VOLTAGE PENALTY AND RIPPLE DEPTH OF DISCRETE RIM CONTACTS

The annotated result. A circular seed film of radius R and sheet resistance Rs receives a uniform plating current I. It is held by N equal, equally spaced rim contacts of effective half-disk radius a ≪ R/N. Then

(A) φ(rim midpoint) − φ(contact) = [Rs I/(πN)] ln[2R/(N a)],

(B) leading angular ripple = −[Rs I/(πN)] (r/R)^N cos Nθ.

The comments below supply the steps between the premises and these two lines.

Comment 1, on "uniform plating current": premises and signs

I > 0 is the conventional current that passes from the bath into the film. Its density is i = I/(πR²) at every point of the wafer, contact areas included. The film is flat, isotropic and thin, so its potential φ depends on the polar coordinates r and θ alone. Rs is taken at one instant and is the same everywhere. The contacts sit at θ = 2πk/N with k = 0, 1, …, N−1, and all have the same potential. The rest of the rim is insulated.

A rotation by 2π/N maps this arrangement onto itself. The potential is unique once the contact potential is fixed, so it has the same symmetry, and each contact removes I/N.

Uniform density is a premise about the interface. Suppose the local density falls by g δφ when the film potential rises by a small δφ. Its fractional change is g δφ/i, so the premise requires g Δφ ≪ i, where Δφ is the full potential range of the film.

Comment 2, on the field equation: why Poisson and not Laplace

Let K be the current per unit width in the film. Ohm's law reads K = −∇φ/Rs. In the steady state, the current leaving a small patch sideways equals the current entering it from the bath, so ∇·K = i. Together,

∇²φ = −Rs I/(πR²).

The source term is what distinguishes plating from conduction between contacts on a film with insulated faces.

Comment 3, on splitting the potential: the ring and the remainder

In two dimensions ∇²(r²) = 4. Write therefore

φ = φ₀ − Rs I r²/(4πR²) + h, with ∇²h = 0 inside the film.

The quadratic part drives the outward radial current Ir/(2πR²) per unit width. At r = R this is I/(2πR), which over the circumference 2πR carries the whole current I. The quadratic part is thus the solution for a continuous ring contact. The function h redistributes the rim current among the N contacts and carries no net current.

Comment 4, on the rim condition: where the multiples of N come from

Shrink each contact to a point for the moment. The outward rim current per unit width is

K_r(R,θ) = [I/(NR)] Σ_k δ(θ − 2πk/N).

Integrating over R dθ gives I/N at each contact, as required. The Fourier coefficient of order n is

c_n = (1/2π) ∫ K_r e^(−inθ) dθ = [I/(2πNR)] Σ_k e^(−2πink/N).

If n is a multiple of N, every term of the sum is 1 and the sum is N. Otherwise it is a geometric sum with ratio p = e^(−2πin/N) ≠ 1, and it equals (1 − p^N)/(1 − p) = 0 because p^N = 1. Hence

K_r(R,θ) = [I/(2πR)] [1 + 2 Σ_{m≥1} cos(mNθ)].

The series is meant in the sense of distributions. The term 1 is the ring current of Comment 3, and the cosines belong to h.

Comment 5, on solving for h: one harmonic at a time

A harmonic function that varies as cos(nθ) and stays finite at the centre is proportional to r^n. Put

h = Σ_{m≥1} b_m (r/R)^(mN) cos(mNθ).

A constant term in h would merge with φ₀, so it is set to zero. Matching −(1/Rs) ∂h/∂r at r = R to the cosine terms gives

−b_m mN/(Rs R) = I/(πR), so b_m = −Rs I/(πNm).

Therefore

h = −[Rs I/(πN)] Σ_{m≥1} (1/m) (r/R)^(mN) cos(mNθ).

The term m = 1 is line (B).

Comment 6, on summing the series: a closed form that can be checked

Let q = (r/R)^N. For q < 1 the logarithmic series gives

Σ_{m≥1} q^m cos(mα)/m = −Re ln(1 − q e^(iα)) = −½ ln(1 − 2q cos α + q²).

With α = Nθ,

h = [Rs I/(2πN)] ln D, D = 1 − 2q cos Nθ + q².

This form extends continuously to the rim, except at the contact points, and it allows the distributional step of Comment 4 to be verified directly. Since dq/dr = Nq/r,

∂h/∂r = [Rs I/(2πN)] (2q − 2 cos Nθ)(Nq/r)/D.

At r = R, q = 1 and D = 2 − 2 cos Nθ, so the derivative is Rs I/(2πR). The quadratic part contributes −Rs I/(2πR). The sum is zero, and the rim between contacts is insulated. Comment 7 checks the current at the contact points themselves.

Comment 7, on "half-disk radius a": what happens near a contact

A point contact has infinite resistance, because ln D → −∞ there. The finite radius a removes this divergence. To see how, use the complex coordinate z = r e^(iθ), for which D = |1 − (z/R)^N|². Around the contact at z = R set z = R + d e^(iψ). The binomial expansion gives

ln|1 − (z/R)^N| = ln(Nd/R) + [(N−1)/2](d/R) cos ψ + O(N²d²/R²).

The quadratic part of φ contains r²/R² = 1 + 2(d/R) cos ψ + d²/R². Adding the two parts,

φ = φ₀ − Rs I/(4π) + [Rs I/(πN)] [ln(Nd/R) − (d/2R) cos ψ + O(N²d²/R²)].

The first-order terms that grow with N have cancelled.

The logarithm has slope Rs I/(πN d) with respect to d. To leading order, the current crossing a half circle of length πd towards the contact is (1/Rs) × Rs I/(πN d) × πd = I/N. This is the current assigned to one contact.

Comment 8, on replacing a point by a real electrode: a bound on the error

Now let the contact be an equipotential half-disk: the part of the wafer within distance a of the rim point. On its arc the point-contact potential is nearly constant. Choose the contact potential

V_c = φ₀ − Rs I/(4π) + [Rs I/(πN)] ln(Na/R).

Let u be the true potential minus the point-contact potential in the film outside the half-disks. Both potentials obey the same Poisson equation, so u is harmonic. Both have zero normal derivative on the free rim, so u has too. By the maximum principle, with Hopf's lemma on the free rim, u takes its largest and smallest values on the contact arcs. There, by Comment 7,

|u| ≤ [Rs I/(πN)] [a/(2R) + O(N²a²/R²)].

The same bound holds throughout the film. This turns the condition a ≪ R/N into an error estimate: the bracket tends to zero with Na/R.

Comment 9, on "effective": a contact that is not a half-disk

Take a contact that touches the film edge along a length w ≪ R/N. Near it the rim may be treated as straight to leading order. Let Z = X + iY, with the edge along the X axis and the contact on |X| < w/2. Consider

φ − V_c = [Rs I/(πN)] Re arcosh(2Z/w).

On the contact, arcosh(2X/w) is purely imaginary, so φ = V_c. On the edge outside the contact its imaginary part is constant on each side. That imaginary part is the stream function, so no current crosses the free edge. For |Z| ≫ w the real part tends to ln(4|Z|/w). A half-disk gives ln(|Z|/a) at the same place. The two contacts have the same outer field and the same voltage if

a = w/4.

This is the meaning of the effective radius: it is the length that makes the outer logarithm vanish at the contact potential.

Comment 10, on line (A): where the 2 and the N come from

At the rim midpoint r = R and θ = π/N. Hence q = 1, cos Nθ = −1 and D = 4, so

φ(midpoint) = φ₀ − Rs I/(4π) + [Rs I/(πN)] ln 2.

Subtract V_c from Comment 8. The constants φ₀ and −Rs I/(4π) cancel, and

φ(midpoint) − V_c = [Rs I/(πN)] [ln 2 − ln(Na/R)] = [Rs I/(πN)] ln[2R/(Na)].

This is line (A), with the error bound of Comment 8. The 2 is √D at the midpoint. The N inside the logarithm is the derivative of (z/R)^N at the contact, in units of 1/R.

On the rim D = 4 sin²(Nθ/2). It is largest at the midpoints, so these are the highest points of the rim.

Comment 11, on "penalty": the sign and the centre of the wafer

Conventional current runs through the film towards the contacts, so the film potential rises away from them. The cathodic driving voltage is the bath potential minus the film potential. At equal bath potential, the midpoint therefore has less driving voltage than the contact, by the amount (A). A continuous ring has no such difference along the rim.

The centre follows from the same expressions. There h = 0 and φ = φ₀, so

φ(centre) − V_c = Rs I/(4π) + [Rs I/(πN)] ln[R/(Na)].

The first term is the drop for a ring contact. The second is the extra drop caused by discrete contacts. The centre lies above the rim midpoint by

(Rs I/π) [1/4 − (ln 2)/N],

which is positive when N > 4 ln 2 = 2.77.

Comment 12, on line (B): ripple and its depth

The angular mean of every cosine in h is zero, so h is the whole angular ripple at radius r < R. Its lowest harmonic has order N, and finiteness at the centre fixes the factor (r/R)^N. The amplitude of this harmonic falls by a factor e from its rim value at r = R e^(−1/N). The corresponding depth below the rim is

δ = R (1 − e^(−1/N)) < R/N,

because 1 − e^(−x) < x for x > 0.

The peak-to-trough ripple along a circle compares θ = π/N with θ = 0. The closed form gives

S(r) = [Rs I/(πN)] ln[(1 + q)/(1 − q)] = [2Rs I/(πN)] artanh q.

Since artanh q = q + q³/3 + q⁵/5 + …, the leading harmonic gives S ≈ 2Rs I q/(πN), with a relative correction that begins at q²/3.

Half-disk contacts preserve the decay law. For r < R − a the correction u is harmonic and has the same N-fold symmetry, so its lowest angular term also varies as (r/R)^N. A Fourier coefficient of u on a circle is at most 2 max|u|. Letting the circle approach r = R − a shows that the relative change in the amplitude of (B) is at most a/R + O(N²a²/R²).

Comment 13, on the size of the effect: a wafer with four clips

Take a 100 mm wafer, so R = 50 mm, with N = 4 clips. Each clip is a half-disk contact of radius a = 0.5 mm. The gold seed is represented by a model film with an assumed sheet resistance Rs = 0.5 Ω per square. The plating density is i = 1 mA/cm². The voltages below are those of this model film.

Step 1. The smallness parameter is Na/R = 0.0400.

Step 2. The total current is I = πR²i = 0.0785 A.

Step 3. The voltage scale is Rs I/(πN) = 3.12 mV.

Step 4. The logarithm is ln[2R/(Na)] = 3.91. Line (A) gives

φ(midpoint) − φ(contact) = 12.2 mV.

The first-order part of the error bound, from Comment 8, is 0.0156 mV.

Step 5. The centre lies above a contact by 13.2 mV, of which 3.12 mV would remain with a ring contact.

For N = 4 the centre is the highest point in the point-contact solution. At fixed r, D is largest at θ = π/4. Along that ray, with ρ = r/R,

dφ/dρ = (Rs I/π) [−ρ/2 + ρ³/(1 + ρ⁴)] = −Rs I ρ(1 − ρ²)²/[2π(1 + ρ⁴)] ≤ 0.

The lowest film potential is at the contacts, because ∇²φ < 0 excludes an interior minimum and Hopf's lemma excludes one on the insulated rim. The centre-to-contact difference is therefore the full range Δφ, within the bound of Comment 8. The uniform-current premise of Comment 1 then requires g ≪ i/Δφ = 0.0758 Ω⁻¹ cm⁻².

Step 6. The ripple depth is δ = 11.1 mm. At half the wafer radius q = 1/16, and the peak-to-trough ripple is S = 0.391 mV.

The film potential above the contact potential, φ − V_c, is plotted against r along the rays to a clip and to a rim midpoint, from the point-contact solution with N = 4, R = 50 mm, a = 0.5 mm, Rs = 0.5 Ω per square and i = 1 mA/cm². The two curves nearly coincide in the inner half of the wafer and separate towards the rim, where one falls steeply to the contact potential and the other levels off near 12.2 mV. The vertical line marks the ripple depth δ, measured inwards from the rim.

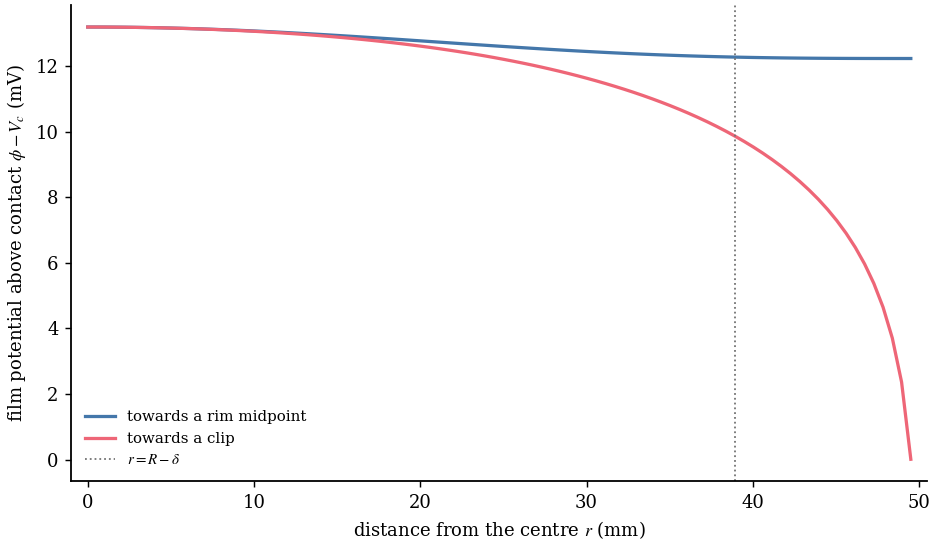

With these four clips, the rim midpoint thus loses 12.2 mV of driving voltage relative to a clip, while the leading ripple amplitude falls by a factor e within 11.1 mm of the rim.